\section*{Bow of a bonded strip with a compliant attach layer}

\textbf{Student.} A silicon mirror chip sits on an alumina carrier, joined by silicone. The joint is free of stress at one temperature and the assembly is used at another. I would take the curvature $\kappa_\infty$ of two perfectly bonded layers and call $\kappa_\infty L^2/2$ the bow. What is missing?

\textbf{Lecturer.} The slip that the attach layer permits. We shall derive the curvature at each position and integrate it. Here are the premises.
\begin{enumerate}
\item The assembly is a narrow strip, $-L\le x\le L$, with no external load. Layer 1, the chip, lies above layer 2, the carrier. The $z$ axis points up.
\item Each layer $i$ has thickness $h_i$, Young's modulus $E_i$ along $x$ and expansion coefficient $\alpha_i$. It is linearly elastic, its slopes are small, and its cross-sections stay plane and normal to its midplane. Hooke's law is used with $\sigma_{yy}=\sigma_{zz}=0$.
\item The attach layer has thickness $t$ and shear modulus $G$. It carries shear but no axial force, and it holds the layers at a fixed distance. Both layers therefore have the same deflection $w(x)$ and the same curvature $\kappa=w''$.
\item The attach layer is thin: $t$ is dropped beside $(h_1+h_2)/2$, while the shear compliance $K=t/G$ is kept.
\item The temperature change $\Delta T$ from the stress-free state is uniform, and all material parameters are constant.
\end{enumerate}
Forces and moments are taken per unit width. Positive $\kappa$ means that the ends curl up, and the bow is $B=w(L)-w(0)$ in the frame where $w'(0)=0$.

\textbf{Student.} If the curvature is common to both layers, how can they slip?

\textbf{Lecturer.} Equal deflection does not fix the displacements along $x$. Let $u_i(x)$ be the axial displacement of the midplane of layer $i$, at height $z_i$. Plane, normal sections give
\begin{equation}
u(x,z)=u_i(x)-(z-z_i)\,w'(x).
\label{kin}
\end{equation}
The lower face of the chip is at $z-z_1=-h_1/2$, and the upper face of the carrier is at $z-z_2=h_2/2$. The slip, chip minus carrier, is
\begin{equation}
\delta=u_1-u_2+d\,w',\qquad d=\frac{h_1+h_2}{2}.
\label{slip}
\end{equation}
A thin attach layer with this slip has shear strain $\delta/t$, so its shear stress $\tau=\sigma_{xz}$ obeys
\begin{equation}
K\tau=\delta .
\label{shearlaw}
\end{equation}

\textbf{Student.} And what does $\tau$ do to the layers?

\textbf{Lecturer.} It feeds axial force into them. Start from local equilibrium, $\partial_x\sigma_{xx}+\partial_z\sigma_{xz}=0$, and integrate it over the thickness of each layer. The outer faces are free of shear. With $N_i=\int\sigma_{xx}\,dz$ we get
\begin{equation}
N_1'=\tau,\qquad N_2'=-\tau .
\label{force}
\end{equation}
The sum $N_1+N_2$ is constant, and it vanishes at the free ends. Hence $N_1=N$ and $N_2=-N$, with $N(\pm L)=0$. Positive $N$ means tension in the chip.

\textbf{Student.} Two opposite forces at different heights make a couple. Nothing outside the strip balances it.

\textbf{Lecturer.} The bending moments inside the layers do. By (\ref{kin}) the part of the stress that varies through layer $i$ is $-E_i(z-z_i)\kappa$. Its moment about the midplane is
\begin{equation}
M_i=-\kappa E_i\int_{-h_i/2}^{h_i/2}\zeta^2\,d\zeta=-D_i\kappa,
\qquad D_i=\frac{E_ih_i^3}{12}.
\label{moment}
\end{equation}
Cut the strip at any $x$. The part to the right carries no external load, so the total moment on the cut is zero:
\begin{equation}
N_1z_1+N_2z_2+M_1+M_2=0 .
\end{equation}
For a thin attach layer $z_1-z_2=d$, and therefore
\begin{equation}
\kappa=\frac{d\,N}{D_1+D_2}.
\label{kN}
\end{equation}
The sign agrees with the convention: a chip in tension pulls the ends up.

\textbf{Student.} I object to the free end. Each layer has a vertical shear force there, and I see no reason for it to vanish in your model.

\textbf{Lecturer.} In general it does not vanish layer by layer. Multiply local equilibrium by $z-z_i$ and integrate over layer $i$. With $Q_i=\int\sigma_{xz}\,dz$ this gives
\begin{equation}
M_i'+\frac{h_i}{2}\tau-Q_i=0 .
\end{equation}
Equations (\ref{force}), (\ref{moment}) and (\ref{kN}) turn it into
\begin{equation}
Q_i=\tau\left(\frac{h_i}{2}-\frac{D_i\,d}{D_1+D_2}\right),
\qquad Q_1+Q_2=0 .
\label{Q}
\end{equation}
At $x=L$ the force $Q_1$ is taken up by a line force that the carrier exerts on the chip, and the opposite line force acts on the carrier. Both belong to the constraint of equal deflection. They are internal and cancel in the moment balance of the whole section, so (\ref{kN}) stands.

\textbf{Student.} So far no temperature has entered.

\textbf{Lecturer.} It enters through Hooke's law for the midplanes:
\begin{equation}
u_1'=\alpha_1\Delta T+\frac{N}{E_1h_1},\qquad
u_2'=\alpha_2\Delta T-\frac{N}{E_2h_2}.
\label{hooke}
\end{equation}
Differentiate (\ref{shearlaw}), insert (\ref{slip}) and (\ref{hooke}), and use $\tau'=N''$ from (\ref{force}):
\begin{equation}
KN''=(\alpha_1-\alpha_2)\Delta T
+N\left(\frac1{E_1h_1}+\frac1{E_2h_2}\right)+d\,\kappa .
\end{equation}
Now eliminate $\kappa$ with (\ref{kN}). Writing $\varepsilon_T=(\alpha_1-\alpha_2)\Delta T$, we have
\begin{equation}
KN''=\varepsilon_T+SN,
\label{ode}
\end{equation}
\begin{equation}
S=\frac1{E_1h_1}+\frac1{E_2h_2}+\frac{(h_1+h_2)^2}{4(D_1+D_2)} .
\label{S}
\end{equation}
The first two terms of $S$ are the axial compliances of the layers. The third arises because bending also brings the facing surfaces closer to a match.

\textbf{Student.} Differentiating (\ref{shearlaw}) threw away a constant. Could a solution of (\ref{ode}) violate the slip law itself?

\textbf{Lecturer.} It could differ from it by a constant, and we have a constant to spare. Equations (\ref{hooke}) fix the derivatives of $u_1$ and $u_2$, so $u_1(0)-u_2(0)$ is still free. We choose it so that (\ref{shearlaw}) holds at $x=0$. Since both sides have the same derivative, it then holds at every $x$.

\textbf{Student.} Then solve the equation.

\textbf{Lecturer.} Set $k^2=S/K$. The general solution of (\ref{ode}) is
\begin{equation}
N=-\frac{\varepsilon_T}{S}+A\cosh kx+C\sinh kx .
\end{equation}
Subtracting the conditions $N(L)=0$ and $N(-L)=0$ gives $2C\sinh kL=0$, so $C=0$. Either condition then gives $A=\varepsilon_T/(S\cosh kL)$, and
\begin{equation}
N(x)=-\frac{\varepsilon_T}{S}\left(1-\frac{\cosh kx}{\cosh kL}\right).
\label{N}
\end{equation}
With (\ref{kN}) the curvature is
\begin{equation}
\kappa(x)=\kappa_\infty\left(1-\frac{\cosh kx}{\cosh kL}\right),\qquad
\kappa_\infty=-\frac{d\,\varepsilon_T}{S(D_1+D_2)} .
\label{kappa}
\end{equation}

\textbf{Student.} You named the prefactor $\kappa_\infty$. Show me that it really is the perfectly bonded curvature.

\textbf{Lecturer.} Perfect bonding means zero slip at every $x$. The derivative of (\ref{slip}) is then zero as well, which gives $0=\varepsilon_T+SN$ and hence $N=-\varepsilon_T/S$. Equation (\ref{kN}) turns this force into $\kappa_\infty$.

You can check it without the slip equation. Put $z=0$ at the interface and give the whole section one linear strain,
\begin{equation}
\varepsilon(z)=\varepsilon_0-\kappa_\infty z,\qquad
\varepsilon_0=\alpha_1\Delta T-\frac{\varepsilon_T}{SE_1h_1}+\frac{h_1\kappa_\infty}{2}.
\end{equation}
The stress is $E_i(\varepsilon-\alpha_i\Delta T)$. Integrated over the chip it gives the force $-\varepsilon_T/S$, and over the carrier it gives $+\varepsilon_T/S$. The moments of the two layers about $z=0$ also cancel. The section is therefore free of net force and net moment, as a free bonded strip requires.

\textbf{Student.} Now the bow. May I multiply the curvature at the centre by $L^2/2$?

\textbf{Lecturer.} That would need a constant curvature, and (\ref{kappa}) falls to zero at the ends. Integrate twice instead. Since $w'(0)=0$,
\begin{equation}
B=\int_0^L w'(s)\,ds=\int_0^L\!\int_0^s\kappa(x)\,dx\,ds
=\int_0^L(L-x)\,\kappa(x)\,dx .
\label{double}
\end{equation}
The last step exchanges the order of integration: for a given $x$, the variable $s$ runs from $x$ to $L$. Two integrals are needed. The first is $\int_0^L(L-x)\,dx=L^2/2$. The second follows by parts:
\begin{equation}
\int_0^L(L-x)\cosh kx\,dx
=\left[\frac{(L-x)\sinh kx}{k}\right]_0^L+\frac1k\int_0^L\sinh kx\,dx
=\frac{\cosh kL-1}{k^2}.
\end{equation}
The bracket vanishes at both limits. Dividing the second integral by $\cosh kL$ and subtracting it from the first, we obtain
\begin{equation}
B=\kappa_\infty\left[\frac{L^2}{2}-\frac{1}{k^2}
\left(1-\frac1{\cosh kL}\right)\right].
\label{bow}
\end{equation}
This is the centre-to-end bow of the strip.

\textbf{Student.} My first guess should come back for a stiff joint.

\textbf{Lecturer.} It does. For $K\to0$ at fixed $L$, $k$ grows without bound. The second term in the bracket tends to zero and $B\to\kappa_\infty L^2/2$.

\textbf{Student.} And for a soft joint?

\textbf{Lecturer.} Then $kL\to0$, and the Taylor series of the hyperbolic secant gives
\begin{equation}
\frac1{\cosh y}=1-\frac{y^2}{2}+\frac{5y^4}{24}+O(y^6),\qquad y=kL .
\end{equation}
Insert it in (\ref{bow}). The terms in $L^2/2$ cancel, and what remains is
\begin{equation}
B=\frac{5}{24}\,\kappa_\infty k^2L^4\left[1+O(k^2L^2)\right].
\end{equation}
From (\ref{kappa}) and $k^2=S/K$ we have $\kappa_\infty k^2=-d\,\varepsilon_T/[K(D_1+D_2)]$. With $K=t/G$ the leading term is
\begin{equation}
B_{\mathrm{soft}}=-\frac{5\,G\,d\,\varepsilon_T\,L^4}{24\,t\,(D_1+D_2)} .
\label{soft}
\end{equation}

\textbf{Student.} That looks suspicious. The axial compliances of the layers have dropped out.

\textbf{Lecturer.} They should. To leading order the force $N$ is too small to alter the free thermal mismatch, so the slip is $\varepsilon_Tx$ and the shear stress is $\varepsilon_Tx/K$. Integrating (\ref{force}) from the free end gives
\begin{equation}
N=-\frac{\varepsilon_T}{2K}\,(L^2-x^2).
\end{equation}
This force depends on the mismatch and on $K$. The layers enter afterwards, through their bending stiffness and the arm $d$. Inserting this $N$ in (\ref{kN}) and (\ref{double}) requires
\begin{equation}
\int_0^L(L-x)(L^2-x^2)\,dx=\frac{5L^4}{12},
\end{equation}
and (\ref{soft}) follows once more.

\textbf{Student.} So what would my shortcut with the centre curvature have cost in this limit?

\textbf{Lecturer.} The centre curvature is $\kappa_\infty(1-1/\cosh kL)$, with leading term $\kappa_\infty k^2L^2/2$. Times $L^2/2$ this gives $\kappa_\infty k^2L^4/4$, which is $6/5$ of the correct leading term.

\textbf{Student.} One more objection. By (\ref{soft}) the bow is proportional to $d$, and you dropped $t$ from that arm. I want to know the price.

\textbf{Lecturer.} Keep $t$ and see where it enters. The midplanes are then $d+t$ apart, so the moment balance has $d+t$ in place of $d$. The shear strain of the attach layer is $\partial_zu+\partial_xw=\delta/t+w'$, hence
\begin{equation}
K\tau=\delta+t\,w'=u_1-u_2+(d+t)\,w' .
\end{equation}
Here too $d$ becomes $d+t$. If the attach layer still carries no axial force, the equations that lead to (\ref{bow}) change only by this replacement. Equation (\ref{bow}) therefore keeps its form, with $d$ replaced by $d+t$ in $\kappa_\infty$ and in the last term of $S$. We can evaluate both versions.

\textbf{Student.} Then let us put in the mirror chip. Which modulus belongs to silicon, which is a cubic crystal?

\textbf{Lecturer.} Let the strip run along $[100]$, with its faces normal to cube axes. For uniaxial stress along $x$ the two transverse strains are equal, and
\begin{equation}
\sigma_{xx}=C_{11}\varepsilon_x+2C_{12}\varepsilon_y,\qquad
0=C_{12}\varepsilon_x+(C_{11}+C_{12})\varepsilon_y .
\end{equation}
Eliminating $\varepsilon_y$ gives
\begin{equation}
E_1=\frac{\sigma_{xx}}{\varepsilon_x}
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .
\label{E100}
\end{equation}
The compiled values are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018), so $E_1=$ 130 GPa. The compiled expansion coefficient is 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL). We take these values as constant over the temperature interval.

\textbf{Student.} And the alumina and the silicone?

\textbf{Lecturer.} They are represented by a model carrier and a model attach layer. The carrier has an assumed Young's modulus of 350 GPa and an assumed expansion coefficient of 7 ppm/K. The attach layer has an assumed shear modulus of 1 MPa. The resulting bow is that of this model.

The given dimensions are $h_1=$ 0.5 mm, $h_2=$ 1 mm, $t=$ 0.02 mm and $L=$ 5 mm. The assembly is free of stress at 373 K and is used at 293 K.

\textbf{Student.} I will go in order. The change is $\Delta T=$ −80 K. The chip expands less than the carrier, so on cooling $\varepsilon_T$ is positive: $\varepsilon_T=$ 352 ppm.

\textbf{Lecturer.} Good. The intermediate values are these.
\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
$d$ & 0.750 mm \\
$D_1+D_2$ & 30.5 N\,m \\
$S$ & 0.0367 (GPa\,mm)$^{-1}$ \\
$K$ & 0.0200 mm/MPa \\
$k$ & 42.8 m$^{-1}$ \\
$kL$ & 0.214 \\
$\kappa_\infty$ & −0.236 m$^{-1}$ \\
\hline
\end{tabular}
\end{center}

\textbf{Student.} With perfect bonding I get $\kappa_\infty L^2/2=$ −2950 nm. Equation (\ref{bow}) gives $B=$ −55.3 nm. The ratio of the second to the first is 0.0187.

\textbf{Lecturer.} The negative sign says that the ends lie below the centre. The chip is on top, and its upper face follows the same $w(x)$, so the mirror is convex. The soft-joint formula (\ref{soft}) gives −56.3 nm.

The bow grows in proportion to $G$ while the joint is soft, then bends away from the soft-joint line and levels off towards the perfectly bonded value. Plotted is $-B$ against the shear modulus $G$ of the attach layer, with $t=$ 0.02 mm, $L=$ 5 mm and all other parameters held at the values above. The model attach layer, at $G=$ 1 MPa, lies on the soft side.

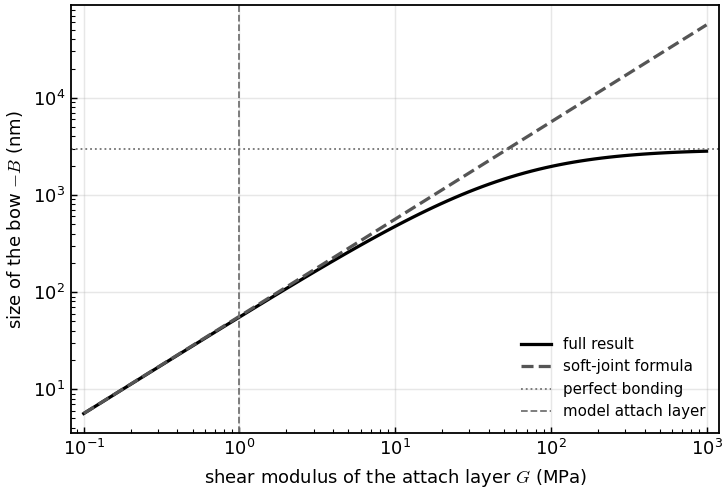

\textbf{Student.} And the arm with the attach thickness included?

\textbf{Lecturer.} Replacing $d$ by $d+t$ gives −56.7 nm, a change in magnitude of 2.6\,\%. That is the price of the thin-layer premise for these dimensions. Under the stated premises, the centre-to-end bow of the model assembly is
\begin{equation}
B=\kappa_\infty\left[\frac{L^2}{2}-\frac{1-1/\cosh kL}{k^2}\right],
\end{equation}
with the value −55.3 nm.